\section*{The Musgrave--Pople valence force field and its Keating special case}

A valence force field writes the energy of a covalent crystal in terms of its bond lengths and bond angles. We take an infinite diamond lattice of identical atoms of mass $M$, free of stress in its reference state. The atoms move classically, thermal motion is left out, and the energy is kept to second order in the displacements.

The lattice has the cubic lattice constant $a$ and consists of two face-centred cubic sublattices. An atom of the first sublattice has its four neighbours at $\mathbf r_i=(a/4)\,\mathbf s_i$, where, in components along the cube axes,
\begin{equation}
\mathbf s_1=(1,1,1),\quad \mathbf s_2=(1,-1,-1),\quad \mathbf s_3=(-1,1,-1),\quad \mathbf s_4=(-1,-1,1).
\end{equation}
The bond length is $d=\sqrt3\,a/4$ and the bond directions are $\mathbf n_i=\mathbf s_i/\sqrt3$. Two bonds of one atom enclose an angle $\theta_0$ with $\cos\theta_0=-1/3$ and $\sin\theta_0=2\sqrt2/3$.

We take the Musgrave--Pople field with the coupling between different angles set to zero:
\begin{equation}\label{eq:mp}
U=\sum_{\rm bonds}\tfrac12 k_r\,\delta r^2+\sum_{\rm angles}\left[\tfrac12 k_\theta\, b^2+k_{rr}\,\delta r_1\delta r_2+k_{r\theta}\,b\,(\delta r_1+\delta r_2)\right].
\end{equation}
Here $\delta r$ is the change of a bond length, $b=d\,\delta\theta$ is the change of an angle expressed as a length, and $\delta r_1$, $\delta r_2$ belong to the two bonds that enclose that angle. Each bond and each angle is counted once. All four constants have the unit N/m.

The elastic constants are defined by the energy per volume of a cubic crystal under a symmetric strain $\varepsilon$,
\begin{equation}\label{eq:cont}
\begin{split}
w={}&\tfrac12C_{11}(\varepsilon_{xx}^2+\varepsilon_{yy}^2+\varepsilon_{zz}^2)+C_{12}(\varepsilon_{xx}\varepsilon_{yy}+\varepsilon_{yy}\varepsilon_{zz}+\varepsilon_{zz}\varepsilon_{xx})\\
&+\tfrac12C_{44}(\gamma_{yz}^2+\gamma_{zx}^2+\gamma_{xy}^2),
\end{split}
\end{equation}
with engineering shears such as $\gamma_{xy}=2\varepsilon_{xy}$. Tension counts as positive, and the bulk modulus is $B=(C_{11}+2C_{12})/3$.

\subsection*{Problem 1. From strain to bonds and angles}
Strain the crystal uniformly and shift the second sublattice by an extra vector $\mathbf u$. Find the changes of the bonds and angles, and the energy per volume.

\paragraph{Solution.}
Each bond vector changes by $\varepsilon\mathbf r_i+\mathbf u$. Since Eq.~\eqref{eq:mp} is quadratic, first-order changes of lengths and angles suffice. Projection on the bond direction gives
\begin{equation}\label{eq:dr}
\delta r_i=d\,\mathbf n_i\cdot\varepsilon\mathbf n_i+\mathbf n_i\cdot\mathbf u .
\end{equation}
Let $D_{ij}$ be the change of the scalar product of two bond vectors, divided by $d$:
\begin{equation}
D_{ij}=2d\,\mathbf n_i\cdot\varepsilon\mathbf n_j+(\mathbf n_i+\mathbf n_j)\cdot\mathbf u .
\end{equation}
The scalar product also equals $r_ir_j\cos\theta_{ij}$. Differentiating this form gives, for any small displacements,
\begin{equation}\label{eq:b}
D_{ij}=-\tfrac13\left(\delta r_i+\delta r_j+2\sqrt2\,b_{ij}\right),\qquad
b_{ij}=-\frac{3D_{ij}+\delta r_i+\delta r_j}{2\sqrt2}.
\end{equation}
A primitive cell has the volume $a^3/4$ and holds two atoms, four bonds and twelve angles. The bond vectors of the second atom are the negatives of those of the first, so its six angles change by the same amounts. Therefore
\begin{equation}\label{eq:w}
w=\frac{4}{a^3}\Big\{\tfrac12k_r\sum_i\delta r_i^2+\sum_{i<j}\big[k_\theta b_{ij}^2+2k_{rr}\delta r_i\delta r_j+2k_{r\theta}b_{ij}(\delta r_i+\delta r_j)\big]\Big\}.
\end{equation}

\subsection*{Problem 2. The bulk modulus}
Find $B$ from the strain $\varepsilon_{xx}=\varepsilon_{yy}=\varepsilon_{zz}=e$.

\paragraph{Solution.}
A half turn about a cube axis through an atom maps each sublattice onto itself. It leaves any diagonal strain unchanged and reverses the two components of $\mathbf u$ perpendicular to the axis. The energy under a diagonal strain thus has no term linear in $\mathbf u$, and $\mathbf u=0$ is the equilibrium.

Now $\delta r_i=de$ and $D_{ij}=-2de/3$, so that $b_{ij}=0$: the bonds stretch and the angles stay fixed. With four bonds, six pairs and $d^2=3a^2/16$, Eq.~\eqref{eq:w} becomes
\begin{equation}
w=\frac{4}{a^3}(2k_r+12k_{rr})\,d^2e^2=\frac{3(k_r+6k_{rr})}{2a}\,e^2 .
\end{equation}
Equation~\eqref{eq:cont} gives $w=9Be^2/2$ for the same strain. Hence
\begin{equation}\label{eq:B}
B=\frac{k_r+6k_{rr}}{3a}.
\end{equation}

\subsection*{Problem 3. A strain that bends without stretching}
Use $\varepsilon_{xx}=-\varepsilon_{yy}=e$, with all other components zero, to find $C_{11}$ and $C_{12}$.

\paragraph{Solution.}
Again $\mathbf u=0$. For this strain $\mathbf n_i\cdot\varepsilon\mathbf n_j=(e/3)(s_{ix}s_{jx}-s_{iy}s_{jy})$, which vanishes for $i=j$. No bond changes its length, and Eq.~\eqref{eq:b} gives
\begin{equation}
b_{12}=b_{34}=-\sqrt2\,de,\qquad b_{13}=b_{24}=\sqrt2\,de,\qquad b_{14}=b_{23}=0 .
\end{equation}
The squares add up to $8d^2e^2$, so $w=6k_\theta e^2/a$. Equation~\eqref{eq:cont} gives $w=(C_{11}-C_{12})e^2$, and therefore
\begin{equation}\label{eq:tet}
C_{11}-C_{12}=\frac{6k_\theta}{a}.
\end{equation}
Combining this with Eq.~\eqref{eq:B} yields
\begin{equation}
C_{11}=\frac{k_r+6k_{rr}+12k_\theta}{3a},\qquad C_{12}=\frac{k_r+6k_{rr}-6k_\theta}{3a}.
\end{equation}

\subsection*{Problem 4. Shear and internal strain}
Apply the shear $\gamma_{xy}=\gamma$ and let the sublattices relax. Find their shift, the constant $C_{44}$ and the conditions for stability against uniform strains and shifts.

\paragraph{Solution.}
The half turn about $z$ preserves this shear and reverses $u_x$ and $u_y$, so these components stay zero. Write $u_z=av/4$. All four bonds obey $s_{ix}s_{iy}=s_{iz}$, and Eqs.~\eqref{eq:dr} to \eqref{eq:b} give
\begin{equation}\label{eq:shear}
\delta r_i=s_{iz}\,\frac d3\,(\gamma+v),\qquad b_{14}=-b_{23}=\frac{\sqrt2\,d}{3}(\gamma-2v).
\end{equation}
The other four angles do not change. Because the $\delta r_i$ add up to zero, $\sum_{i<j}\delta r_i\delta r_j=-\tfrac12\sum_i\delta r_i^2$, and the two stretching constants enter through $K=k_r-2k_{rr}$. Equation~\eqref{eq:w} becomes
\begin{equation}\label{eq:form}
w=\frac{K(\gamma+v)^2+2k_\theta(\gamma-2v)^2+4\sqrt2\,k_{r\theta}(\gamma+v)(\gamma-2v)}{6a}.
\end{equation}
Collecting powers gives $w=(P\gamma^2+2Q\gamma v+Sv^2)/(6a)$, where
\begin{equation}\label{eq:PQS}
\begin{aligned}
P&=K+2k_\theta+4\sqrt2\,k_{r\theta},\\
Q&=K-4k_\theta-2\sqrt2\,k_{r\theta},\\
S&=K+8k_\theta-8\sqrt2\,k_{r\theta}.
\end{aligned}
\end{equation}
For $S>0$ the minimum lies at $v=-\zeta\gamma$, which defines the Kleinman internal-strain parameter $\zeta$. The energy at the minimum is $(P-Q^2/S)\gamma^2/(6a)$ and must equal $C_{44}\gamma^2/2$. With $PS-Q^2=18(Kk_\theta-4k_{r\theta}^2)$ we obtain
\begin{equation}\label{eq:C44}
\zeta=\frac QS,\qquad C_{44}=\frac{6\,(Kk_\theta-4k_{r\theta}^2)}{aS}.
\end{equation}
By Eq.~\eqref{eq:shear}, relaxation multiplies every bond stretch by $1-\zeta$. At $\zeta=0$ the atoms follow the uniform strain, and at $\zeta=1$ the shear leaves the bond lengths unchanged.

The half turns forbid cross terms between different shears and between shears and diagonal strains. Cubic symmetry gives all three shears the form of Eq.~\eqref{eq:form}. Stability thus requires $B>0$, $C_{11}>C_{12}$ and a positive definite form in $\gamma+v$ and $\gamma-2v$, that is,
\begin{equation}\label{eq:stab}
k_r+6k_{rr}>0,\qquad k_\theta>0,\qquad Kk_\theta>4k_{r\theta}^2 .
\end{equation}
These conditions imply $S>0$.

\subsection*{Problem 5. Four constants from four data}
Find the optical frequency $f_0$ at zero wave vector. Then express the force constants through $C_{11}$, $C_{12}$, $C_{44}$ and $f_0$, for known $a$ and $M$.

\paragraph{Solution.}
In this mode the sublattices move rigidly against each other at zero strain. The energy per cell is $(a^3/4)\,Sv^2/(6a)=\tfrac23Su_z^2$, that of a spring of stiffness $4S/3$. The reduced mass of the two atoms is $M/2$, so
\begin{equation}\label{eq:f}
(2\pi f_0)^2=\frac{8S}{3M}.
\end{equation}
Thus $f_0$ fixes $S$, while Eq.~\eqref{eq:tet} fixes $k_\theta$. Eliminating $K$ from Eq.~\eqref{eq:C44} in favour of $S$ gives
\begin{equation}
1-\zeta=\frac{6\,(2k_\theta-\sqrt2\,k_{r\theta})}{S},\qquad C_{44}=C_{11}-C_{12}-\frac{S(1-\zeta)^2}{3a}.
\end{equation}
A stable field of the form \eqref{eq:mp} therefore has $C_{44}\le C_{11}-C_{12}$. When the inequality is strict, the data allow two values of $1-\zeta$ with opposite signs. We choose the branch $\zeta<1$, on which relaxation keeps the sign of each bond stretch. The remaining constants follow in sequence:
\begin{equation}\label{eq:fit}
\begin{aligned}
\zeta&=1-\sqrt{3a(C_{11}-C_{12}-C_{44})/S},\\
k_{r\theta}&=\left[2k_\theta-S(1-\zeta)/6\right]/\sqrt2,\\
K&=S-8k_\theta+8\sqrt2\,k_{r\theta},\\
k_{rr}&=(3aB-K)/8,\qquad k_r=K+2k_{rr}.
\end{aligned}
\end{equation}

\subsection*{Problem 6. The Keating special case}
The Keating energy has two positive constants $\alpha$ and $\beta$, normalised here by
\begin{equation}
U_{\rm K}=\frac{3\alpha}{8d^2}\sum_{\rm bonds}(\mathbf R\cdot\mathbf R-d^2)^2+\frac{3\beta}{8d^2}\sum_{\rm angles}\left(\mathbf R_1\cdot\mathbf R_2+\frac{d^2}{3}\right)^2 .
\end{equation}
The $\mathbf R$ are the deformed bond vectors, and $\mathbf R_1$, $\mathbf R_2$ point away from their common atom. Show that to second order this is a case of Eq.~\eqref{eq:mp}, and find its elastic constants.

\paragraph{Solution.}
To first order $\mathbf R\cdot\mathbf R-d^2=2d\,\delta r$, so each bond contributes $\tfrac32\alpha\,\delta r^2$. The bracket of an angle equals $d\,D_{12}$, so by Eq.~\eqref{eq:b} each angle contributes
\begin{equation}
\begin{split}
\frac{\beta}{24}\left(\delta r_1+\delta r_2+2\sqrt2\,b\right)^2={}&\frac{\beta}{24}(\delta r_1^2+\delta r_2^2)+\frac\beta3\,b^2\\
&+\frac{\beta}{12}\,\delta r_1\delta r_2+\frac{\sqrt2\,\beta}{6}\,b\,(\delta r_1+\delta r_2).
\end{split}
\end{equation}
A bond belongs to six angles, three at each end, and so collects a further $\beta\,\delta r^2/4$. Comparison with Eq.~\eqref{eq:mp}, term by term, gives
\begin{equation}\label{eq:map}
k_r=3\alpha+\frac\beta2,\qquad k_\theta=\frac{2\beta}{3},\qquad k_{rr}=\frac{\beta}{12},\qquad k_{r\theta}=\frac{\sqrt2\,\beta}{6}.
\end{equation}
The Keating form thus ties both couplings to the bending constant: $k_{rr}=k_\theta/8$ and $k_{r\theta}=\sqrt2\,k_\theta/4$.

Substitution gives $P=S=3(\alpha+\beta)$, $Q=3(\alpha-\beta)$ and $Kk_\theta-4k_{r\theta}^2=2\alpha\beta$. The conditions \eqref{eq:stab} are met, and
\begin{equation}\label{eq:keat}
\begin{gathered}
C_{11}=\frac{\alpha+3\beta}{a},\qquad C_{12}=\frac{\alpha-\beta}{a},\qquad C_{44}=\frac{4\alpha\beta}{a(\alpha+\beta)},\\
\zeta=\frac{\alpha-\beta}{\alpha+\beta},\qquad (2\pi f_0)^2=\frac{8(\alpha+\beta)}{M}.
\end{gathered}
\end{equation}
Since $\zeta<1$, this case lies on the branch chosen in Problem 5. The first two relations invert to
\begin{equation}\label{eq:ab}
\alpha=\frac a4(C_{11}+3C_{12}),\qquad \beta=\frac a4(C_{11}-C_{12}).
\end{equation}
Inserting these into $C_{44}$ shows that the elastic constants of a Keating crystal obey
\begin{equation}\label{eq:rho}
\rho\equiv\frac{2C_{44}(C_{11}+C_{12})}{(C_{11}-C_{12})(C_{11}+3C_{12})}=1 .
\end{equation}

\subsection*{Problem 7. A model of grey tin}
Model grey tin as a diamond lattice of atoms of mass $M=118.71$ amu. Take the assumed round parameters $a=0.65$ nm, $C_{11}=70$ GPa, $C_{12}=30$ GPa, $C_{44}=35$ GPa and $f_0=6$ THz. All numbers that follow are properties of this model. Fit the Musgrave--Pople field to the three elastic constants and the frequency, fit the Keating field to $C_{11}$ and $C_{12}$, and compare them.

\paragraph{Solution.}
The bond length is $d=281$ pm and the bulk modulus is $B=43.3$ GPa. The inequality $C_{44}<C_{11}-C_{12}$ holds, so the four-constant fit has a real solution. Equation~\eqref{eq:f} gives $S=105$ N/m, and Eqs.~\eqref{eq:tet} and \eqref{eq:fit} give the Musgrave--Pople constants in the table. They satisfy the stability conditions \eqref{eq:stab}.

For the Keating fit, Eq.~\eqref{eq:ab} gives $\alpha=26$ N/m and $\beta=6.50$ N/m. Its column follows from Eqs.~\eqref{eq:map} and \eqref{eq:keat}.

\begin{center}
\begin{tabular}{lcc}
 & Musgrave--Pople & Keating\\ \hline
$k_r$ (N/m) & $93.9$ & $81.2$\\
$k_\theta$ (N/m) & $4.33$ & $4.33$\\
$k_{rr}$ (N/m) & $-1.57$ & $0.542$\\
$k_{r\theta}$ (N/m) & $2.36$ & $1.53$\\
$\zeta$ & $0.695$ & $0.600$\\
$C_{44}$ (GPa) & $35$ & $32$\\
$f_0$ (THz) & $6$ & $5.78$
\end{tabular}
\end{center}

The assumed elastic constants have $\rho=1.09$, so by Eq.~\eqref{eq:rho} no pair $\alpha$, $\beta$ reproduces all three. The Keating fit falls below the assumed $C_{44}$ by 8.6\,\% and below the assumed $f_0$ by 3.7\,\%. Matching all four data on the chosen branch takes a negative $k_{rr}$, which Eq.~\eqref{eq:map} excludes for positive $\beta$.

\subsection*{Problem 8. A strained (111) film of the tin model}
A substrate imposes the in-plane strain $e_\parallel=-1$\,\% on a (111) film of the model crystal. Treat the film as uniform bulk material that is free to relax along its normal $\mathbf n_1$. Find the normal strain $e_\perp$, the in-plane stress $\sigma$ and the bond length changes for both fits.

\paragraph{Solution.}
The normal is a threefold axis, so the strain has the form $\varepsilon=e_\parallel\mathbf 1+\tau\,\mathbf n_1\mathbf n_1^{\rm T}$, with $\tau=e_\perp-e_\parallel$. In the cube axes each diagonal component is $e_\parallel+\tau/3$ and each engineering shear is $2\tau/3$. Equation~\eqref{eq:cont} becomes
\begin{equation}
w=\tfrac12B\,(3e_\parallel+\tau)^2+\tfrac23C_{44}\,\tau^2 .
\end{equation}
Zero normal stress means $\partial w/\partial\tau=0$. At this minimum the two in-plane directions each store $\sigma e_\parallel/2$, so $w=\sigma e_\parallel$. These two relations give
\begin{equation}
\tau=-\frac{9B\,e_\parallel}{3B+4C_{44}},\qquad \sigma=\frac{18BC_{44}}{3B+4C_{44}}\,e_\parallel .
\end{equation}
The diagonal strain changes every bond by $d\,(e_\parallel+\tau/3)$. By Eq.~\eqref{eq:shear} and its cyclic permutations, the three relaxed shears add $\tfrac29d\,(1-\zeta)\,\tau\,(s_{ix}+s_{iy}+s_{iz})$. The last bracket is $3$ for the bond along the normal and $-1$ for the three inclined bonds, so
\begin{equation}\label{eq:film}
\frac{\delta r_1}{d}=e_\parallel+\frac\tau3+\frac23(1-\zeta)\tau,\qquad
\frac{\delta r_{2,3,4}}{d}=e_\parallel+\frac\tau3-\frac29(1-\zeta)\tau .
\end{equation}
The values of $C_{44}$ and $\zeta$ from Problem 7 then give the following results.

\begin{center}
\begin{tabular}{lcc}
 & Musgrave--Pople & Keating\\ \hline
$e_\perp$ (\%) & $0.444$ & $0.512$\\
$\sigma$ (GPa) & $-1.011$ & $-0.967$\\
$\delta r_1$ (pm) & $-0.634$ & $-0.262$\\
$\delta r_{2,3,4}$ (pm) & $-1.73$ & $-1.77$
\end{tabular}
\end{center}

The Keating stress is smaller in magnitude by 4.3\,\%. In Eq.~\eqref{eq:film} the bond along the normal is shortened by the volume change and lengthened by the shear term, which is proportional to $1-\zeta$. This factor is 0.305 in the Musgrave--Pople fit and 0.400 in the Keating fit, where the two contributions cancel more closely. Although the two fits share $C_{11}$ and $C_{12}$, the Musgrave--Pople field shortens this bond of the model film 2.4 times as much as the Keating field.

The bond along the normal is far more sensitive to the shear constant than the three inclined bonds, as the plot of the Musgrave--Pople bond changes against the $C_{44}$ used in the fit shows for $e_\parallel=-1$\,\%, with $a$, $M$, $C_{11}$, $C_{12}$ and $f_0$ held at their values from Problem 7. The Keating fit does not use this datum, so its $\delta r_1$ is a horizontal line. The two Musgrave--Pople curves meet at the limit $C_{44}=C_{11}-C_{12}=40$ GPa, where $\zeta=1$ and all four bonds shorten equally.

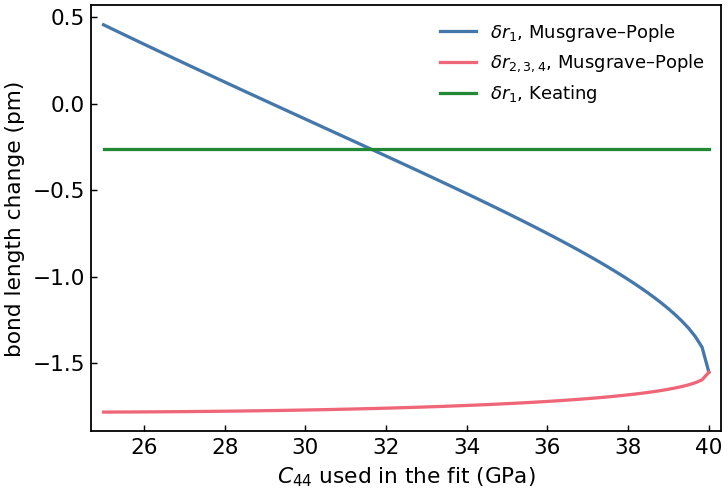

